# The Gaunt term in the four-component molecular Fock matrix

## 1. Premises and notation

We use Hartree atomic units and fixed nuclei, and $c$ is the speed of light. A spinor has a large (L) and a small (S) part, each with two spin components. In the standard representation, with Pauli matrices $\sigma_k$ and $k=x,y,z$,

$$\psi=\begin{pmatrix}\psi^L\\ \psi^S\end{pmatrix},\qquad \alpha_k=\begin{pmatrix}0&\sigma_k\\ \sigma_k&0\end{pmatrix}.$$

Three premises set the range of validity.

**Interaction.** Two electrons interact through $1/r_{12}$ plus the instantaneous Gaunt operator

$$g_{12}=-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2}{r_{12}}. \tag{1}$$

**State.** The wave function is one Slater determinant of orthonormal positive-energy spinors $\psi_m$. Sums over $m$ and $n$ run over the occupied spinors.

**Basis.** The large parts are expanded in real scalar functions $\chi_\mu$ (indices $\mu,\nu$) and the small parts in real scalar functions $\xi_p$ (indices $p,q$), which may sit on any nucleus:

$$\psi_m^L=\sum_\mu\chi_\mu C^L_{\mu m},\qquad \psi_m^S=\sum_p\xi_p C^S_{pm}. \tag{2}$$

Each coefficient $C$ is a complex column with two spin components. The density matrix therefore consists of $2\times2$ spin blocks,

$$D^{LL}_{\mu\nu}=\sum_m C^L_{\mu m}C^{L\dagger}_{\nu m},\qquad D^{SS}_{pq}=\sum_m C^S_{pm}C^{S\dagger}_{qm},\qquad D^{SL}_{p\nu}=\sum_m C^S_{pm}C^{L\dagger}_{\nu m}, \tag{3}$$

with $D^{LS}_{\nu p}=(D^{SL}_{p\nu})^\dagger$. The symbol $\operatorname{tr}$ denotes the trace of one spin block, and $\mathbb 1$ is the $2\times2$ unit matrix.

The energy of a given determinant is linear in the interaction, so (1) adds a separate term to the Dirac–Coulomb energy and to its Fock matrix. Below, $E$ and $F$ denote these Gaunt additions.

## 2. The integrals

> **Predict.** The Coulomb operator couples densities $\psi_m^\dagger\psi_n$, which contain the products $\chi_\mu\chi_\nu$ and $\xi_p\xi_q$. Which products appear when $\alpha_k$ stands between the two spinors?

The matrix $\alpha_k$ interchanges the large and small parts. Define the transition current, without its factor of charge times $c$, as

$$\mathbf j_{mn}=\psi_m^\dagger\boldsymbol\alpha\,\psi_n=\psi_m^{L\dagger}\boldsymbol\sigma\,\psi_n^S+\psi_m^{S\dagger}\boldsymbol\sigma\,\psi_n^L. \tag{4}$$

Each term pairs a large part with a small part. After inserting (2), the spatial dependence lies entirely in the LS overlap distributions $\chi_\mu\xi_p$. Every matrix element of (1) couples two such currents, so one class of real integrals suffices:

$$(\mu p|\nu q)=\iint\frac{\chi_\mu(1)\,\xi_p(1)\;\chi_\nu(2)\,\xi_q(2)}{r_{12}}\,d^3r_1\,d^3r_2=(\nu q|\mu p). \tag{5}$$

The arguments 1 and 2 stand for the positions $\mathbf r_1$ and $\mathbf r_2$.

## 3. From the energy to the Fock operator

The Slater–Condon rule for one determinant gives the energy as half the sum of direct minus exchange integrals. For the operator (1) it reads

$$E=-\frac12\sum_{mn}\iint\frac{\mathbf j_{mm}(1)\cdot\mathbf j_{nn}(2)-\mathbf j_{mn}(1)\cdot\mathbf j_{nm}(2)}{r_{12}}\,d^3r_1\,d^3r_2. \tag{6}$$

The terms with $m=n$ cancel, so they may stay in the sum.

> **Predict.** What happens to the factor $\tfrac12$ when the spinors are varied, and with which sign does exchange enter the Fock operator?

Vary the adjoint spinors with the spinors held fixed, and define $\hat F$ by $\delta E=\sum_m\int\delta\psi_m^\dagger\,\hat F\psi_m\,d^3r$. Each product in (6) contains two adjoint spinors. Swapping the electron labels together with $m$ and $n$ turns the variation of one into that of the other. The two contributions are thus equal, and they cancel the factor $\tfrac12$.

Introduce the total current and the $4\times4$ density kernel,

$$\mathbf j=\sum_n\mathbf j_{nn},\qquad \rho(1,2)=\sum_n\psi_n(1)\,\psi_n^\dagger(2).$$

The exchange product in (6) is $\sum_k\psi_m^\dagger(1)\alpha_k\psi_n(1)\,\psi_n^\dagger(2)\alpha_k\psi_m(2)$, and the sum over $n$ puts $\rho(1,2)$ between the two matrices $\alpha_k$. Hence

$$(\hat F\psi)(1)=-\sum_k\alpha_k\psi(1)\int\frac{j_k(2)}{r_{12}}\,d^3r_2+\sum_k\int\frac{\alpha_k\,\rho(1,2)\,\alpha_k}{r_{12}}\,\psi(2)\,d^3r_2. \tag{7}$$

The first term is the direct part and the second is the exchange part. Exchange enters with a plus sign because the minus sign of antisymmetry multiplies the minus sign in (1).

At fixed spinors, the Gaunt shift of a level is the diagonal element of $\hat F$. Comparing (7) with (6) gives

$$\Delta\varepsilon_m=\langle\psi_m|\hat F|\psi_m\rangle,\qquad E=\frac12\sum_m\Delta\varepsilon_m. \tag{8}$$

## 4. The exchange part

> **Predict.** Write $\rho$ as four blocks LL, LS, SL and SS. Where does each block end up in $\alpha_k\rho\,\alpha_k$?

Multiplication by $\alpha_k$ from the left swaps the block rows, and multiplication from the right swaps the block columns. Therefore

$$\sum_k\alpha_k\begin{pmatrix}\rho^{LL}&\rho^{LS}\\ \rho^{SL}&\rho^{SS}\end{pmatrix}\alpha_k=\begin{pmatrix}T(\rho^{SS})&T(\rho^{SL})\\ T(\rho^{LS})&T(\rho^{LL})\end{pmatrix},\qquad T(M)=\sum_k\sigma_kM\sigma_k. \tag{9}$$

Each block moves to the opposite corner and is acted on by the linear spin map $T$.

> **Predict.** Evaluate $T(\mathbb 1)$ and $T(\sigma_z)$. Can you then write $T(M)$ without Pauli matrices?

Since $\sigma_k^2=\mathbb 1$, we have $T(\mathbb 1)=3\cdot\mathbb 1$. Different Pauli matrices anticommute, so $\sigma_k\sigma_l\sigma_k$ equals $+\sigma_l$ for $k=l$ and $-\sigma_l$ for the other two values of $k$. The sum is $T(\sigma_l)=-\sigma_l$.

Any complex $2\times2$ matrix can be written as $M=M_0\mathbb 1+\mathbf M\cdot\boldsymbol\sigma$, with $\operatorname{tr}M=2M_0$. By linearity,

$$T(M)=3M_0\mathbb 1-\mathbf M\cdot\boldsymbol\sigma=4M_0\mathbb 1-M=2\operatorname{tr}(M)\,\mathbb 1-M. \tag{10}$$

Now take matrix elements in the basis. For the LL block, (9) calls for

$$\rho^{SS}(1,2)=\sum_{pq}\xi_p(1)\,\xi_q(2)\,D^{SS}_{pq}.$$

Multiply $T(\rho^{SS})$ by $\chi_\mu(1)\chi_\nu(2)/r_{12}$ and integrate over both positions. The scalar functions pass through $T$ and form the integral $(\mu p|\nu q)$, which multiplies $T(D^{SS}_{pq})$.

For the SS block, the outer functions are $\xi_p(1)$ and $\xi_q(2)$, and $\rho^{LL}$ supplies $\chi_\mu(1)\chi_\nu(2)D^{LL}_{\mu\nu}$. For the LS block, the outer functions are $\chi_\mu(1)$ and $\xi_q(2)$, and $\rho^{SL}$ supplies $\xi_p(1)\chi_\nu(2)D^{SL}_{p\nu}$. Both cases produce the same integral $(\mu p|\nu q)$.

## 5. The direct part and the full matrix

> **Predict.** The direct part of (7) is a local operator containing a single $\alpha_k$. Which blocks of $F$ can it reach, and which density block does it need?

A single $\alpha_k$ has zero diagonal blocks, so the direct part contributes to $F^{LS}$ and its adjoint $F^{SL}$, and nothing to $F^{LL}$ or $F^{SS}$.

To find the current, set $m=n$ in (4). The two terms are then complex conjugates of each other. Insert (2) and use the cyclic property of the trace, $C^{L\dagger}\sigma_kC^S=\operatorname{tr}(\sigma_kC^SC^{L\dagger})$. Summing over the occupied spinors gives

$$j_k=\sum_{p\nu}\chi_\nu\,\xi_p\,w^k_{p\nu},\qquad w^k_{p\nu}=2\operatorname{Re}\operatorname{tr}\!\left(\sigma_kD^{SL}_{p\nu}\right). \tag{11}$$

In the matrix element between $\chi_\mu$ and $\xi_q$, both outer functions belong to electron 1 and the current belongs to electron 2. The integral is therefore $(\mu q|\nu p)$.

Collecting the exchange and direct parts gives the **Gaunt contribution to the Fock matrix**:

$$F^{LL}_{\mu\nu}=\sum_{pq}(\mu p|\nu q)\left[2\operatorname{tr}(D^{SS}_{pq})\,\mathbb 1-D^{SS}_{pq}\right], \tag{12a}$$

$$F^{SS}_{pq}=\sum_{\mu\nu}(\mu p|\nu q)\left[2\operatorname{tr}(D^{LL}_{\mu\nu})\,\mathbb 1-D^{LL}_{\mu\nu}\right], \tag{12b}$$

$$F^{LS}_{\mu q}=\sum_{p\nu}(\mu p|\nu q)\left[2\operatorname{tr}(D^{SL}_{p\nu})\,\mathbb 1-D^{SL}_{p\nu}\right]-\sum_{p\nu}(\mu q|\nu p)\sum_k w^k_{p\nu}\,\sigma_k. \tag{12c}$$

The integrals and the weights $w^k_{p\nu}$ are real, and $T(M^\dagger)=T(M)^\dagger$. The remaining block is thus $F^{SL}_{q\mu}=(F^{LS}_{\mu q})^\dagger$. No assumption about shell structure has entered, so (12a–c) hold for open and closed shells.

## 6. The Kramers-restricted closed shell

Add a fourth premise: each occupied spinor is accompanied by its time-reversed partner. Time reversal is complex conjugation followed by $-i\sigma_y$ on both the large and the small part. Because the basis is real, the partner has the coefficients $-i\sigma_yC^*$.

> **Predict.** Does this pairing make $D^{SL}$ vanish, or something less than the whole block?

Suppose one spinor contributes $M=M_0\mathbb 1+\mathbf M\cdot\boldsymbol\sigma$ to a density block. By (3), its partner contributes $\sigma_yM^*\sigma_y$. Since $\sigma_y\sigma_k^*\sigma_y=-\sigma_k$ for all three $k$,

$$M+\sigma_yM^*\sigma_y=2\operatorname{Re}M_0\,\mathbb 1+2i\operatorname{Im}\mathbf M\cdot\boldsymbol\sigma.$$

After summing over the pairs, every spin block of the density has the form

$$D=d_0\mathbb 1+i\,\mathbf d\cdot\boldsymbol\sigma,\qquad d_0\text{ and }\mathbf d\text{ real}. \tag{13}$$

Then $\operatorname{tr}(\sigma_kD)=2id_k$ is purely imaginary, and every weight in (11) is zero. **The total current and the direct part vanish for a Kramers-restricted closed shell.** The block $D^{SL}$ need not vanish: it still feeds the exchange part of $F^{LS}$ through $T(D)=3d_0\mathbb 1-i\,\mathbf d\cdot\boldsymbol\sigma$.

The sign of the energy follows as well. With $\mathbf j=0$ and $\mathbf j_{nm}=\mathbf j_{mn}^*$, equation (6) becomes

$$E=\frac12\sum_{mn}\iint\frac{\mathbf j_{mn}(1)\cdot\mathbf j_{mn}^*(2)}{r_{12}}\,d^3r_1\,d^3r_2\ge0.$$

The inequality holds because the kernel $1/r_{12}$ has a positive Fourier transform.

## 7. Illustration: the 1s core levels of Bi₂

### The model

Place two point nuclei of charge $Z$ = 83 at an assumed distance $R$ = 2.7 Å. The model keeps the four 1s electrons and freezes them in spinors built from the Dirac ground state of each unscreened nucleus. All numbers below belong to this model.

On one atom the hydrogen-like ground state is

$$\psi=u(r)\begin{pmatrix}a\,\eta\\ ib\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\eta\end{pmatrix},\qquad a=\sqrt{\frac{1+\gamma}{2}},\quad b=\sqrt{\frac{1-\gamma}{2}},\quad \gamma=\sqrt{1-\frac{Z^2}{c^2}}. \tag{14}$$

Here $\eta$ is the spin-up or spin-down unit column, and the two choices form a Kramers pair. The radial distribution, normalised to one, is

$$P(r)=4\pi r^2u^2=\frac{(2Z)^{2\gamma+1}}{\Gamma(2\gamma+1)}\,r^{2\gamma}e^{-2Zr}.$$

A product of functions on different atoms A and B contains the factor $e^{-Z(r_A+r_B)}\le e^{-ZR}$, where $ZR$ = 423 in atomic units. The model sets such products to zero. The occupied molecular spinors are the gerade and ungerade combinations $(\psi_A\pm\psi_B)/\sqrt2$ for each $\eta$.

> **Predict.** Integrals (5) with one distribution on A and the other on B survive. Do they split the gerade level from the ungerade level?

In the direct part these integrals multiply the weights $w^k_{p\nu}$, which vanish for the closed shell. In the exchange part they multiply density blocks joining A to B. The gerade and ungerade pairs contribute to those blocks with opposite signs and cancel, while on each atom they add up to one filled atomic pair. Thus $F$ consists of two identical one-centre matrices, and both levels have the same shift $\Delta\varepsilon$.

### The one-centre blocks

Take one large function $\chi=u$ and three small functions $\xi_p=u\,\hat r_p$, with $p=x,y,z$, and drop the single large index. From (14), $C^L=a\eta$ and $C^S_p=ib\,\sigma_p\eta$. The two matrices $\eta\eta^\dagger$ sum to $\mathbb 1$, so (3) gives

$$D^{LL}=a^2\mathbb 1,\qquad D^{SS}_{pq}=b^2\sigma_p\sigma_q,\qquad D^{SL}_p=iab\,\sigma_p.$$

The distribution $u^2\hat r_p$ has angular momentum one. It selects the term $(r_</r_>^2)\,\hat{\mathbf r}_1\cdot\hat{\mathbf r}_2$ of the Laplace expansion of $1/r_{12}$, where $r_<$ and $r_>$ are the smaller and larger radius. Each of the two angular averages has the form $\langle\hat r_p\hat r_k\rangle=\delta_{pk}/3$. The integrals (5) are therefore $G\,\delta_{pq}$, with

$$G=\frac W9,\qquad W=\int_0^\infty\!\!\int_0^\infty P(r_1)P(r_2)\,\frac{r_<}{r_>^2}\,dr_1\,dr_2.$$

By symmetry, $W$ is twice the integral over $r_2<r_1$. Put $x=2Zr_1$ and $r_2=tr_1$. The integral over $x$ is $\int_0^\infty x^{4\gamma}e^{-(1+t)x}dx=\Gamma(4\gamma+1)/(1+t)^{4\gamma+1}$, which leaves

$$W=4Z\,\frac{\Gamma(4\gamma+1)}{\Gamma(2\gamma+1)^2}\int_0^1\frac{t^{2\gamma+1}}{(1+t)^{4\gamma+1}}\,dt. \tag{15}$$

> **Predict.** The block $F^{LL}$ is built from the small parts and $F^{SS}$ from the large parts. Which contributes more to the level shift?

Insert the density blocks into (12a–c), using $T(\mathbb 1)=3\cdot\mathbb 1$ and $T(\sigma_p)=-\sigma_p$:

$$F^{LL}=9b^2G\,\mathbb 1,\qquad F^{SS}_{pq}=3a^2G\,\delta_{pq}\mathbb 1,\qquad F^{LS}_q=-iab\,G\,\sigma_q.$$

The diagonal element in (8) is the sum of

$$C^{L\dagger}F^{LL}C^L=9a^2b^2G,\qquad \sum_{pq}C_p^{S\dagger}F^{SS}_{pq}C^S_q=9a^2b^2G,\qquad 2\operatorname{Re}\sum_qC^{L\dagger}F^{LS}_qC^S_q=6a^2b^2G.$$

The LL and SS blocks contribute equally, because each carries $a^2b^2$ once the outer coefficients are included. With $a^2b^2=(1-\gamma^2)/4=Z^2/(4c^2)$, the total is

$$\Delta\varepsilon=24\,a^2b^2G=\frac23\,\frac{Z^2}{c^2}\,W. \tag{16}$$

To leading order in $Z/c$ we may set $\gamma=1$ in (15). The integral over $t$ is then $1/64$, so $W=3Z/8$ and $\Delta\varepsilon=Z^3/(4c^2)$.

### The numbers

With $c$ = 137.036, equations (14) and (15) give $\gamma$ = 0.7957 and $W$ = 35.50 hartree. The shift divides as follows.

| Fock block | Density that feeds it | Share | Contribution (eV) |
|---|---|---|---|
| LL, exchange | $D^{SS}$ | 3/8 | 88.6 |
| SS, exchange | $D^{LL}$ | 3/8 | 88.6 |
| LS and SL, exchange | $D^{SL}$ and $D^{LS}$ | 1/4 | 59.1 |
| LS and SL, direct | $D^{SL}$, through $w^k_{p\nu}$ | 0 | 0 |
| Total $\Delta\varepsilon$ | | 1 | 236 |

The total is 1.14 times the leading-order value of 207 eV. In this model of Bi₂, the Gaunt term raises both the gerade and the ungerade 1s level by 236 eV, entirely through exchange. By (8), the Gaunt energy of the four core electrons is $E=2\Delta\varepsilon$ = 472 eV.

The Gaunt shift $\Delta\varepsilon$ of the 1s level is plotted against the nuclear charge for the same closed-shell model, with bismuth marked at $Z$ = 83. The full result (16) follows the leading-order form $Z^3/(4c^2)$ for light nuclei and rises increasingly above it as $\gamma$ falls below one. The lower curves show the exchange contributions, whose shares are the same at every $Z$: 3/8 each for LL and SS, and 1/4 for LS and SL together.

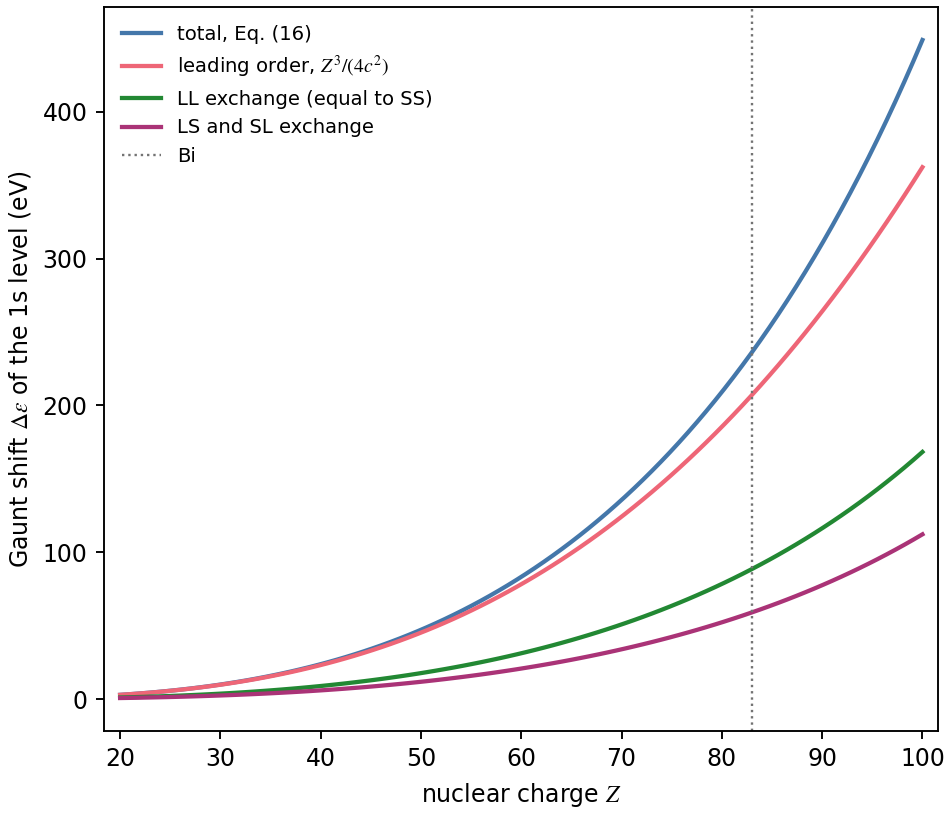

